# Integer orbital angular momentum and the bending mode of carbon dioxide

**Conventions.** Problems 1 to 5 use $\hbar=1$ and dimensionless lengths. The momenta are $p_x=-i\partial_x$ and $p_y=-i\partial_y$, so $[x,p_x]=[y,p_y]=i$. The angular momentum operators obey $[L_x,L_y]=iL_z$ and cyclic permutations, and $L_\pm=L_x\pm iL_y$. Wave functions are square-integrable. Operators act first on smooth functions that fall off rapidly with all their derivatives.

## Problem 1. What the commutators leave open (5 marks)

(a) A finite-dimensional multiplet contains a vector $|l\rangle$ with $L_z|l\rangle=l|l\rangle$ and $L_+|l\rangle=0$. Show that $2l$ is a non-negative integer.

(b) Show that the commutators alone admit $l=\tfrac12$.

### Solution

(a) The commutators give

$$L_-L_+=L^2-L_z^2-L_z,\qquad L_+L_-=L^2-L_z^2+L_z .$$

The first relation, applied to $|l\rangle$, gives $L^2=l(l+1)$. Each application of $L_-$ lowers the value of $L_z$ by 1 and leaves $L^2$ unchanged. Nonzero vectors with different values of $L_z$ are linearly independent, so in a finite-dimensional space the sequence stops: for some integer $k\ge0$, $L_-^k|l\rangle\neq0$ and $L_-^{k+1}|l\rangle=0$. The second relation, applied to $L_-^k|l\rangle$, then requires

$$0=l(l+1)-(l-k)^2+(l-k)=(k+1)(2l-k).$$

Since $k+1>0$, it follows that $2l=k$.

(b) Take

$$S_x=\tfrac12\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad S_y=\tfrac12\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad S_z=\tfrac12\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Multiplication gives $[S_x,S_y]=iS_z$, and the cyclic relations follow in the same way. The largest eigenvalue of $S_z$ is $\tfrac12$. An exclusion of half-integers must therefore use more than the commutators of $\mathbf L$; the additional premise is $\mathbf L=\mathbf r\times\mathbf p$.

## Problem 2. Two canonical pairs (5 marks)

Define

$$q_1=\frac{x+p_y}{\sqrt2},\quad p_1=\frac{p_x-y}{\sqrt2},\qquad q_2=\frac{x-p_y}{\sqrt2},\quad p_2=\frac{p_x+y}{\sqrt2}.$$

(a) Show that these are two independent canonical pairs.

(b) Express $L_z=xp_y-yp_x$ through them.

### Solution

(a) Within each pair,

$$[q_1,p_1]=[q_2,p_2]=\tfrac12\big([x,p_x]-[p_y,y]\big)=\tfrac12(i+i)=i .$$

Between the pairs,

$$[q_1,p_2]=[q_2,p_1]=\tfrac12\big([x,p_x]+[p_y,y]\big)=\tfrac12(i-i)=0 .$$

The commutators $[q_1,q_2]$ and $[p_1,p_2]$ vanish because $x$ commutes with $p_y$ and $y$ commutes with $p_x$.

(b) The same two facts allow the squares to be expanded without regard to order:

$$q_1^2-q_2^2=2xp_y,\qquad p_1^2-p_2^2=-2yp_x .$$

Half the sum of these equations is

$$L_z=\tfrac12(p_1^2+q_1^2)-\tfrac12(p_2^2+q_2^2).$$

Adding the squares instead of subtracting them gives

$$\tfrac12(p_1^2+q_1^2)+\tfrac12(p_2^2+q_2^2)=\tfrac12(p_x^2+p_y^2+x^2+y^2).$$

The angular momentum is the difference, and the isotropic plane oscillator the sum, of the same two oscillator Hamiltonians.

## Problem 3. The spectrum of $L_z$ (8 marks)

Let $a_j=(q_j+ip_j)/\sqrt2$ and $N_j=a_j^\dagger a_j$ for $j=1,2$.

(a) Construct joint eigenfunctions of $N_1$ and $N_2$.

(b) Show that they form a complete set in the plane.

(c) Deduce that orbital angular momentum has integer $m$ and integer $l$.

### Solution

(a) Problem 2 gives $[a_j,a_j^\dagger]=1$, while operators with different $j$ commute. Moreover $N_j=\tfrac12(q_j^2+p_j^2)-\tfrac12$. Written out,

$$a_1=\tfrac12(x-iy+\partial_x-i\partial_y),\qquad a_2=\tfrac12(x+iy+\partial_x+i\partial_y).$$

Both annihilate the normalised function $\psi_0=\pi^{-1/2}e^{-(x^2+y^2)/2}$. From $[N_j,a_j^\dagger]=a_j^\dagger$ and $a_ja_j^\dagger=N_j+1$, the functions

$$|n_1,n_2\rangle=\frac{(a_1^\dagger)^{n_1}(a_2^\dagger)^{n_2}}{\sqrt{n_1!\,n_2!}}\,\psi_0,\qquad n_1,n_2=0,1,2,\dots$$

are orthonormal, with eigenvalues $n_1$ and $n_2$. The first two excited functions are

$$|1,0\rangle=(x+iy)\psi_0,\qquad |0,1\rangle=(x-iy)\psi_0 .$$

(b) The operator $N_1+N_2+1$ is the Hamiltonian of the isotropic plane oscillator. Products of Hermite functions in $x$ and $y$ are a complete set of its eigenfunctions, with eigenvalues $n_x+n_y+1$. The eigenspace with $n_x+n_y=v$ has dimension $v+1$. It contains the $v+1$ orthonormal functions $|n_1,n_2\rangle$ with $n_1+n_2=v$, which therefore form a basis of it. Taking all $v$ gives a complete set in the plane.

(c) The zero-point terms cancel in the difference:

$$L_z=N_1-N_2,\qquad L_z|n_1,n_2\rangle=(n_1-n_2)|n_1,n_2\rangle .$$

This diagonal action with real eigenvalues on a complete orthonormal set fixes $L_z$ as a self-adjoint operator. If $L_z\psi=\lambda\psi$, the scalar product with a basis function gives

$$(\lambda-n_1+n_2)\,\langle n_1,n_2|\psi\rangle=0 .$$

For non-integer $\lambda$ every coefficient vanishes, and $\psi=0$. Every integer does occur, since $n_1$ and $n_2$ are free.

In three dimensions, multiply the basis by a complete orthonormal set of functions of $z$. The operator $L_z$ does not act on $z$, so its eigenvalues remain the integers. In an orbital multiplet $l$ is itself an eigenvalue of $L_z$, as in Problem 1. Hence $l$ is an integer.

## Problem 4. A trial function on the sphere (7 marks)

In polar angles,

$$L_z=-i\partial_\phi,\qquad L_\pm=e^{\pm i\phi}(\pm\partial_\theta+i\cot\theta\,\partial_\phi).$$

Consider $u=\sqrt{\sin\theta}\,e^{i\phi/2}$ for $0<\theta<\pi$ and $0\le\phi<2\pi$, with the operators acting as differential expressions away from the poles and the cut in $\phi$.

(a) Show that $u$ looks like the top of a doublet with $l=\tfrac12$.

(b) Apply $L_-$ twice and decide whether the doublet closes.

### Solution

(a) Differentiation gives $L_zu=\tfrac12u$ and

$$L_+u=e^{3i\phi/2}\left(\frac{\cos\theta}{2\sqrt{\sin\theta}}-\frac{\cot\theta}{2}\sqrt{\sin\theta}\right)=0 .$$

From $L^2=L_-L_++L_z^2+L_z$ follows $L^2u=\tfrac34u$, the value $l(l+1)$ for $l=\tfrac12$. The norm is finite: $\int|u|^2d\Omega=2\pi\int_0^\pi\sin^2\theta\,d\theta=\pi^2$.

(b) The first lowering gives

$$L_-u=-\frac{\cos\theta}{\sqrt{\sin\theta}}\,e^{-i\phi/2},$$

whose squared norm is $2\pi\int_0^\pi\cos^2\theta\,d\theta=\pi^2$. Problem 1 demands that a second lowering give zero, since $k=2l=1$. Instead,

$$L_-^2u=-(\sin\theta)^{-3/2}\,e^{-3i\phi/2}\neq0 .$$

The span of $u$ and $L_-u$ is not closed under $L_-$. The new function is not square-integrable either, because

$$\int_\varepsilon^{\pi-\varepsilon}\frac{d\theta}{\sin^2\theta}=2\cot\varepsilon$$

grows without bound as $\varepsilon\to0$. The function $u$ satisfies the differential equations of a doublet but does not generate one.

## Problem 5. A trial function in the plane (6 marks)

With $x+iy=re^{i\phi}$, test $g=\sqrt r\,e^{i\phi/2}e^{-r^2/2}$ as an oscillator state with $m=\tfrac12$, again away from $r=0$ and the cut in $\phi$. Use

$$a_1=\frac{e^{-i\phi}}2\Big(r+\partial_r-\frac ir\partial_\phi\Big),\qquad a_2=\frac{e^{i\phi}}2\Big(r+\partial_r+\frac ir\partial_\phi\Big).$$

### Solution

Differentiation gives $a_2g=0$ and

$$g_1=a_1g=\frac{e^{-i\phi/2}e^{-r^2/2}}{2\sqrt r}.$$

With $a_1^\dagger=\tfrac12e^{i\phi}(r-\partial_r-\tfrac ir\partial_\phi)$ one finds $a_1^\dagger a_1g=\tfrac12g$. As a differential expression, $N_1+N_2+1$ would therefore have the value $\tfrac32$ on $g$.

The function $g_1$ is square-integrable, since the area element $r\,dr\,d\phi$ compensates the factor $1/r$ in $|g_1|^2$. A further lowering and raising give

$$a_1g_1=-\tfrac14r^{-3/2}e^{-3i\phi/2}e^{-r^2/2},\qquad a_1^\dagger a_1g_1=-\tfrac12g_1 .$$

An eigenvalue $-\tfrac12$ of $N_1$ contradicts

$$\langle g_1,N_1g_1\rangle=\|a_1g_1\|^2\ge0 .$$

The contradiction is traced to $a_1g_1$: its squared modulus times $r$ behaves as $r^{-2}$ near the origin, so its norm diverges. Thus $g$ does not belong to a set of states on which the canonical operators can act repeatedly.

## Problem 6. The degenerate bending mode of CO₂ (14 marks)

Carbon dioxide is fed as a process gas into a plasma chamber. Model the molecule as linear and symmetric at equilibrium, with its axis along $z$ and without rotation. In the bend both oxygen atoms move by $\mathbf u=(u_x,u_y)$ across the axis, and the restoring potential is harmonic and isotropic. The masses are $M_O=$ 15.995 amu and $M_C=$ 12 amu, and the bending wavenumber is assumed to be $\tilde\nu=$ 650 cm⁻¹. Restore $\hbar$.

(a) Reduce the bend to one particle in a plane and find its angular momentum about the axis.

(b) List the allowed values for $v=0,1,2,3$ quanta.

(c) An elliptic vibration with $v=1$ has mean angular momentum $\hbar/2$. Reconcile this with the exclusion of half-integers.

(d) Find the distribution of the angular momentum in thermal equilibrium at $T=$ 500 K.

### Solution

(a) Zero total momentum requires the carbon displacement $-(2M_O/M_C)\mathbf u$. The kinetic energy is then $\tfrac12\mu\dot{\mathbf u}^2$ with

$$\mu=2M_O+M_C\left(\frac{2M_O}{M_C}\right)^2=\frac{2M_O(M_C+2M_O)}{M_C},$$

which is 117 amu. The sum of the three atomic angular momenta about the axis contains the same mass factor:

$$L_z=\mu(u_x\dot u_y-u_y\dot u_x)=u_xP_y-u_yP_x,\qquad \mathbf P=\mu\dot{\mathbf u}.$$

The vibrational angular momentum is thus the orbital angular momentum of one particle of mass $\mu$ in the plane. With $\omega=2\pi c\tilde\nu$ and the length $b=\sqrt{\hbar/(\mu\omega)}$, set $x=u_x/b$ and $p_x=bP_x/\hbar$, and likewise for $y$. The earlier results become

$$H=\hbar\omega(N_1+N_2+1),\qquad L_z=\hbar(N_1-N_2).$$

For the model, $b=$ 2.10 pm and $\hbar\omega=$ 80.6 meV.

(b) With $v=n_1+n_2$ and $m=n_1-n_2$,

$$m=v-2n_2=v,\;v-2,\;\dots,\;-v .$$

| $v$ | Energy | Allowed $L_z/\hbar$ |
|---|---|---|
| 0 | $\hbar\omega$ | 0 |
| 1 | $2\hbar\omega$ | −1, 1 |
| 2 | $3\hbar\omega$ | −2, 0, 2 |
| 3 | $4\hbar\omega$ | −3, −1, 1, 3 |

The function $g$ of Problem 5 would have introduced a level at $\tfrac32\hbar\omega$ with $m=\tfrac12$. Its exclusion leaves $\hbar\omega$ as the lowest excitation energy.

(c) Write the elliptic state as

$$\psi=\sqrt2\,(x\cos\alpha+iy\sin\alpha)\,\psi_0 .$$

In terms of the circular states of Problem 3,

$$\psi=\frac{\cos\alpha+\sin\alpha}{\sqrt2}|1,0\rangle+\frac{\cos\alpha-\sin\alpha}{\sqrt2}|0,1\rangle .$$

The probabilities of $m=\pm1$ are $\tfrac12(1\pm\sin2\alpha)$, so $\langle L_z\rangle=\hbar\sin2\alpha$. The mean is $\hbar/2$ for $\alpha=\pi/12$, where the probabilities are $\tfrac34$ and $\tfrac14$. A single measurement of $L_z$ gives $\hbar$ or $-\hbar$; the half-integer is an average, not an eigenvalue.

(d) Let $X=e^{-\hbar\omega/(k_BT)}$, here 0.154. The state $|n_1,n_2\rangle$ has probability $(1-X)^2X^{n_1+n_2}$. For fixed $m$ the sum $n_1+n_2$ takes the values $|m|,|m|+2,\dots$, so

$$P(m)=(1-X)^2\sum_{n=0}^{\infty}X^{|m|+2n}=\frac{1-X}{1+X}\,X^{|m|},\qquad m=0,\pm1,\pm2,\dots$$

| $L_z/\hbar$ | Probability of each value |
|---|---|
| 0 | 0.733 |
| −1, 1 | 0.113 |
| −2, 2 | 0.0174 |

The mean of $m$ vanishes by the symmetry $P(m)=P(-m)$. Its mean square follows from the series $\sum_{m\ge1}m^2X^m=X(1+X)/(1-X)^3$:

$$\langle m^2\rangle=\frac{2X}{(1-X)^2}.$$

The root-mean-square vibrational angular momentum of the model is therefore 0.656 $\hbar$, formed from integer values of $L_z/\hbar$ alone.

Temperature $T$ is varied in the plot of $P(m)$ for $m=0,\pm1,\pm2$, with the bending wavenumber held at $\tilde\nu=$ 650 cm⁻¹. As the gas warms, the probability of $m=0$ falls and those of $m=\pm1$ and $m=\pm2$ grow. Over the whole range shown, $m=0$ remains the most probable single value.

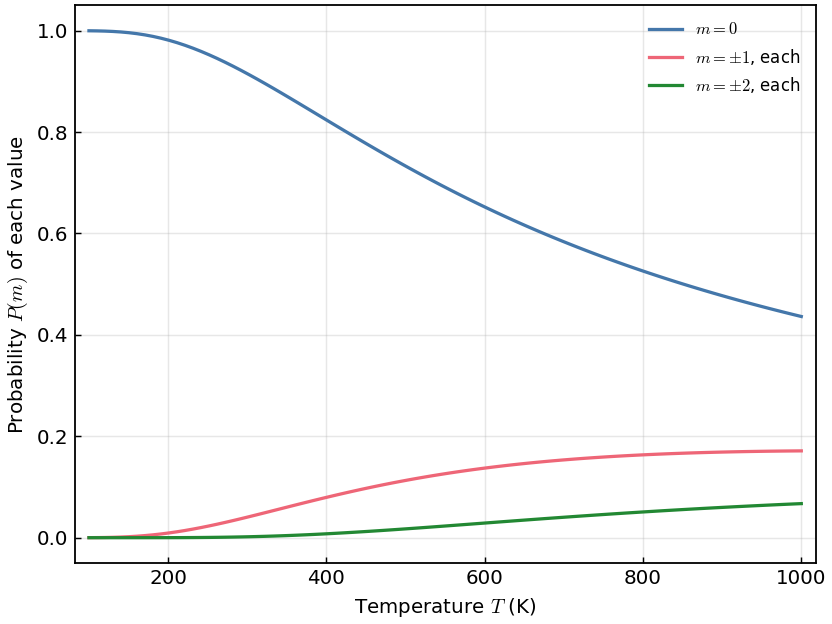

